# Diffusion-induced stress in a sphere and the critical size for fracture

An electrode particle that takes up lithium through its surface has a concentration gradient. Each shell wants to swell by a different amount, and the mismatch produces stress. This guide derives that stress, the peak tension at constant current, and the radius below which a central crack does not grow. At each **Predict** line, stop and commit to an answer before reading on.

## 1. Premises and conventions

**Mechanics.** The particle is a sphere of radius $R$, isotropic and linearly elastic at small strain, with constant Young's modulus $E$ and Poisson ratio $\nu$. It is in mechanical equilibrium without body forces, and its surface is free of traction. Tension is positive.

**Swelling.** The concentration $c(r,t)$ is in moles per reference volume. Relative to a stress-free state of uniform concentration $c_0$, insertion causes the isotropic strain
$$e=\frac{\Omega}{3}(c-c_0),$$
where the partial molar volume $\Omega$ is constant. The factor $1/3$ converts volume strain to linear strain.

**Current.** The molar flux $j$ through the surface is constant and uniform, and is positive into the particle.

**Mean concentration.** The average inside radius $r$ is
$$\bar c(r)=\frac{3}{r^3}\int_0^r c(s)\,s^2\,ds ,$$
so $\bar c(R)$ is the average over the whole particle. The average $\bar e(r)$ is defined in the same way.

## 2. From swelling to displacement

By symmetry the displacement is radial, $u(r)$. The total strains are $\varepsilon_r=u'$ and $\varepsilon_\theta=u/r$. Hooke's law acts on the elastic part, total strain minus $e$:
$$\sigma_r=\frac{E}{(1+\nu)(1-2\nu)}\left[(1-\nu)u'+2\nu\frac ur-(1+\nu)e\right],$$
$$\sigma_\theta=\frac{E}{(1+\nu)(1-2\nu)}\left[\frac ur+\nu u'-(1+\nu)e\right].$$

Radial force balance on a shell element reads
$$\sigma_r'+\frac{2}{r}(\sigma_r-\sigma_\theta)=0 .$$

**Predict:** after substitution, will a uniform $e$ drive any differential displacement, or does the gradient of $e$ appear?

The difference $\sigma_r-\sigma_\theta$ contains no $e$, while $\sigma_r'$ contains $e'$. Substitution gives
$$(1-\nu)\left[u''+\frac{2u'}{r}-\frac{2u}{r^2}\right]=(1+\nu)e',$$
and the bracket is a total derivative:
$$\frac{d}{dr}\left[\frac1{r^2}\frac{d(r^2u)}{dr}\right]=\frac{1+\nu}{1-\nu}\,e'.$$

So the gradient is the source. Integrate once, writing the constant as three times $A$, then multiply by $r^2$ and integrate again. The second constant would give $u\propto 1/r^2$, which diverges at the centre, so it vanishes. Hence
$$\frac ur=\frac{1+\nu}{3(1-\nu)}\,\bar e(r)+A,$$
$$u'=\frac{1+\nu}{1-\nu}\left[e(r)-\frac{2}{3}\bar e(r)\right]+A .$$

## 3. The stresses

Insert these strains in $\sigma_r$. The local terms in $e(r)$ cancel, because $(1-\nu)\frac{1+\nu}{1-\nu}=1+\nu$. What remains is
$$\sigma_r=-\frac{2E}{3(1-\nu)}\bar e(r)+\frac{EA}{1-2\nu}.$$

**Predict:** which condition fixes $A$?

The free surface requires $\sigma_r(R)=0$, so the last term equals $2E\bar e(R)/[3(1-\nu)]$. Replacing $e$ by its definition, $c_0$ cancels and
$$\boxed{\sigma_r(r)=\frac{2E\Omega}{9(1-\nu)}\left[\bar c(R)-\bar c(r)\right]}$$

Force balance gives the hoop stress, $\sigma_\theta=\sigma_r+\tfrac r2\sigma_r'$. Differentiating the definition of the average gives $\bar c\,'(r)=3[c(r)-\bar c(r)]/r$, so
$$\sigma_\theta(r)=\frac{E\Omega}{9(1-\nu)}\left[2\bar c(R)+\bar c(r)-3c(r)\right].$$

The mean (hydrostatic) stress $\sigma_h=(\sigma_r+2\sigma_\theta)/3$ follows by addition. The terms in $\bar c(r)$ cancel:
$$\sigma_h(r)=\frac{2E\Omega}{9(1-\nu)}\left[\bar c(R)-c(r)\right].$$

A uniform concentration makes all three stresses zero, as it should for a free sphere.

## 4. Stress acts back on diffusion

**Predict:** tension lowers the chemical potential of lithium if $\Omega>0$. Does this speed up or slow down the levelling of a concentration hump?

Take the inserted species as an ideal lattice gas on sites of total concentration $c_m$, at uniform temperature $T$. Let $R_g$ be the gas constant. Inserting a mole against the mean stress adds $-\Omega\sigma_h$ to the chemical potential:
$$\mu=\mu_0+R_gT\ln\frac{c}{c_m-c}-\Omega\sigma_h .$$
Let the mobility be proportional to the vacant fraction of sites, so that the radial flux, positive outward, is
$$J=-\frac{D}{R_gT}\,c\left(1-\frac{c}{c_m}\right)\frac{\partial\mu}{\partial r},$$
with constant $D$.

The derivative of the logarithm is $c_m/[c(c_m-c)]$ times $\partial c/\partial r$, which the prefactor reduces to $D\,\partial c/\partial r$. In $\sigma_h$ the average $\bar c(R)$ does not depend on $r$, so
$$\frac{\partial\sigma_h}{\partial r}=-\frac{2E\Omega}{9(1-\nu)}\frac{\partial c}{\partial r}.$$
Together, $J=-D_{\rm eff}\,\partial c/\partial r$ with
$$\boxed{D_{\rm eff}=D\left[1+\frac{2E\Omega^2}{9(1-\nu)R_gT}\,c\left(1-\frac c{c_m}\right)\right]}$$

In the dilute limit $c/c_m\to0$ the last product becomes $c$, and
$$D_{\rm eff}=D\left[1+\frac{2E\Omega^2c}{9(1-\nu)R_gT}\right].$$

The added term is positive for either sign of $\Omega$, since $\Omega$ enters squared. Stress speeds up the levelling: a concentrated region is under less tension than its surroundings if $\Omega>0$, which pushes lithium out.

From here on, the coefficient is evaluated at one fixed concentration $c_*$. This premise makes $D_{\rm eff}$ a constant. Setting $D_{\rm eff}=D$ recovers the uncoupled problem.

## 5. The profile at constant current

The diffusion equation and boundary condition are
$$\frac{\partial c}{\partial t}=\frac{D_{\rm eff}}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial c}{\partial r}\right),\qquad D_{\rm eff}\left.\frac{\partial c}{\partial r}\right|_R=j .$$

**Predict:** if the profile keeps its shape while the particle fills, how fast must every point rise?

The inflow $4\pi R^2j$ spreads over the volume $4\pi R^3/3$, so every point rises at the rate $3j/R$. Then $\frac{1}{r^2}(r^2c')'=3j/(RD_{\rm eff})$. Two integrations, with a finite centre value, give a parabola:
$$c(r,t)=c(0,t)+\frac{j\,r^2}{2D_{\rm eff}R}.$$
Its slope at $r=R$ is $j/D_{\rm eff}$, which meets the boundary condition.

Any other initial profile with the same lithium content differs from this solution by a function with zero surface flux and zero mean. That difference is a sum of modes
$$\frac{\sin(\lambda r/R)}{r}\,e^{-\lambda^2D_{\rm eff}t/R^2},\qquad \tan\lambda=\lambda,\quad \lambda>0 .$$
The smallest root is $\lambda_1=$ 4.493, and it sets the slowest decay. The steady regime means that these modes have decayed. The concentration still rises, but the differences inside the particle, and with them the stresses, are constant.

## 6. The peak tension

The average of $r^2$ inside radius $r$ is $3r^2/5$. Therefore
$$\bar c(R)-\bar c(r)=\frac{3j}{10D_{\rm eff}R}(R^2-r^2).$$
Put this and the parabola into the stress formulas:
$$\sigma_r=\sigma_0\left(1-\frac{r^2}{R^2}\right),\qquad \sigma_\theta=\sigma_0\left(1-\frac{2r^2}{R^2}\right),$$
$$\boxed{\sigma_0=\frac{E\Omega jR}{15(1-\nu)D_{\rm eff}}}$$

**Predict:** where is the largest tension during insertion, and where during extraction, if $\Omega>0$?

During insertion $\sigma_0>0$. Both stresses are largest at the centre, where they equal $\sigma_0$. During extraction $j$ and $\sigma_0$ are negative. The radial stress is then nowhere tensile, and the hoop stress rises to $-\sigma_0=|\sigma_0|$ at the surface. The location changes but the peak value $|\sigma_0|$ does not. For $\Omega<0$ the two cases trade places.

## 7. The energy available to a central crack

Consider $\Omega j>0$, with tension at the centre. Let a flat circular crack of radius $a$ lie in a plane through the centre, centred there. Three further premises define the crack model:

- The concentration field is that of the uncracked sphere.
- The stress-intensity formula for a circular crack in an unbounded isotropic body is used.
- The crack stays within $a\le R/\sqrt2$, where the hoop stress across its plane is nowhere compressive.

The stress normal to the plane is $\sigma_\theta(r)$. Freeing the crack faces of this stress gives the opening-mode stress intensity
$$K=\frac{2}{\sqrt{\pi a}}\int_0^a\frac{\sigma_\theta(r)\,r\,dr}{\sqrt{a^2-r^2}} .$$

Set $r=a\sin\varphi$ and $s=a/R$. The integral becomes
$$a\sigma_0\int_0^{\pi/2}\left(1-2s^2\sin^2\varphi\right)\sin\varphi\,d\varphi=a\sigma_0\left(1-\frac{4}{3}s^2\right),$$
because $\int_0^{\pi/2}\sin^3\varphi\,d\varphi=2/3$. The energy released per unit of new crack area is $G=(1-\nu^2)K^2/E$, so
$$G=\frac{4(1-\nu^2)}{\pi}\,s\left(1-\frac{4}{3}s^2\right)^2\frac{\sigma_0^2R}{E}.$$

**Predict:** is the most dangerous crack the smallest, the largest, or one in between?

A small crack releases little energy. A large one reaches into regions of weak tension. The derivative of $s(1-\frac{4}{3}s^2)^2$ is
$$\left(1-\frac{4}{3}s^2\right)\left(1-5\cdot\frac{4}{3}s^2\right).$$
In the allowed range the first factor is positive, and the second changes from positive to negative at $\frac{4}{3}s^2=\frac{1}{5}$. The maximum is there, at $a/R=s_0=\frac{1}{2}\sqrt{3/5}=$ 0.387. At this point $1-\frac{4}{3}s^2=4/5$, and
$$G_{\max}=Z\frac{\sigma_0^2R}{E},\qquad Z=\frac{4(1-\nu^2)}{\pi}\,s_0\left(\frac{4}{5}\right)^2.$$

## 8. Fixed C rate and the critical radius

Let the average concentration change by $\Delta c>0$ in a time $\tau$. Fixing the C rate for a given composition window means fixing $\tau$ and $\Delta c$. The lithium balance $3j/R=\Delta c/\tau$ gives
$$j=\frac{R\,\Delta c}{3\tau}.$$

**Predict:** with which power of $R$ does $G_{\max}$ now grow?

The flux carries one power of $R$, and the peak stress carries another at fixed flux. Thus
$$\sigma_0=\frac{E\Omega}{9(1-\nu)}\,\frac{\Delta c\,R^2}{5D_{\rm eff}\tau}.$$
Squaring gives $R^4$, and the crack size adds one more power:
$$G_{\max}=ZE\left[\frac{\Omega}{9(1-\nu)}\,\frac{\Delta c}{5D_{\rm eff}\tau}\right]^2R^5 .$$
At fixed flux $j$, by contrast, the same steps give $G_{\max}\propto R^3$.

Let $\Gamma$ be the fracture energy per unit crack area, with both new faces included. A crack can extend when $G\ge\Gamma$. Setting $G_{\max}=\Gamma$ gives
$$\boxed{R_c=\left\{\frac{\Gamma}{ZE}\left[\frac{9(1-\nu)}{\Omega}\,\frac{5D_{\rm eff}\tau}{\Delta c}\right]^2\right\}^{1/5}}$$

For $R<R_c$ no central crack in the allowed range meets the condition, whatever its size.

## 9. Illustration: a model LiCoO$_2$ particle

Consider insertion into a spherical model particle standing for LiCoO$_2$. All material parameters below are assumed, including the sign of $\Omega$. The results belong to this model.

| Quantity | Value |
|---|---|
| Fracture energy $\Gamma$ (assumed) | 1 J/m² |
| Young's modulus $E$ (assumed) | 200 GPa |
| Poisson ratio $\nu$ (assumed) | 0.3 |
| Partial molar volume $\Omega$ (assumed) | 1 cm³/mol |
| Diffusivity $D$ (assumed) | 10⁻¹⁵ m²/s |
| Site concentration $c_m$ (assumed) | 5 × 10⁴ mol/m³ |
| Initial concentration $c_i$ (assumed) | 1.5 × 10⁴ mol/m³ |
| Concentration change $\Delta c$ (assumed) | 2.5 × 10⁴ mol/m³ |
| Insertion time $\tau$ (chosen) | 3600 s |
| Temperature $T$ (chosen) | 298 K |

**Step 1: diffusivity.** Take $c_*$ at the middle of the window, $c_i+\Delta c/2=$ 2.75 × 10⁴ mol/m³. The coupling formula gives $D_{\rm eff}/D=$ 1.32.

**Step 2: crack factor.** The chosen $\nu$ gives $Z=$ 0.287.

**Step 3: critical radius.** The boxed formula gives $R_c=$ 3.62 µm, a diameter of 7.24 µm.

Step 3 sets the maximum of $G$ over all allowed crack sizes equal to $\Gamma$. The plot shows $G$ against $a/R$ for three particle radii, with $\tau=$ 3600 s, $\Delta c=$ 2.5 × 10⁴ mol/m³ and the other values of the table held fixed. At $R=R_c$ the curve just touches $\Gamma$ at $a/R=s_0$; for the smaller particle it stays below $\Gamma$ at every crack size, and for the larger one it exceeds $\Gamma$ over a range of crack sizes around $s_0$.

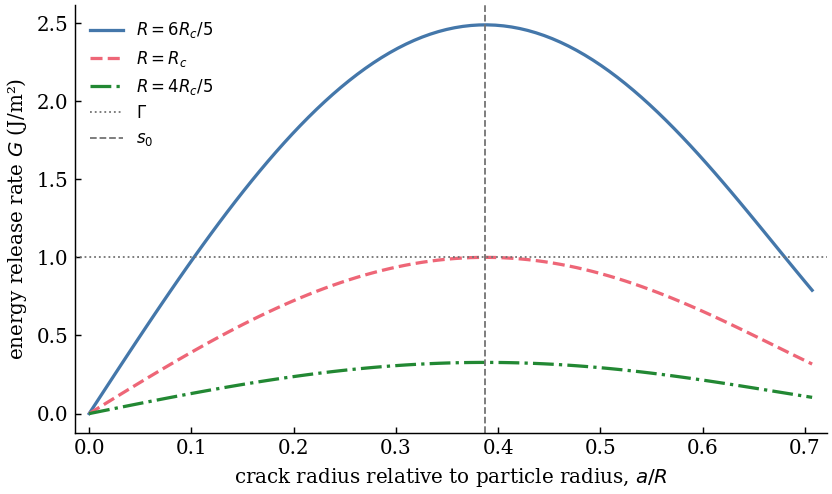

**Step 4: stress.** At this radius the flux is $j=$ 8.38 × 10⁻⁶ mol/(m² s), and the peak tension is $\sigma_0=$ 439 MPa. The most dangerous crack has the radius 1.40 µm.

**Step 5: consistency.** After half the insertion time, the slowest transient mode has fallen to 0.0259 of its initial amplitude. The surface exceeds the average by $jR/(5D_{\rm eff})$. At the end of insertion the parabolic profile therefore has a surface concentration of 4.46 × 10⁴ mol/m³, which is below $c_m$.

**Predict:** what happens to $G_{\max}$ if the radius is halved at the same C rate, and what happens to $R_c$ if insertion is made four times faster?

The fifth power reduces $G_{\max}$ by a factor of $2^5$. Since $R_c\propto\tau^{2/5}$ in the steady regime, a fourfold shorter $\tau$ multiplies the critical radius given by the formula by 0.574.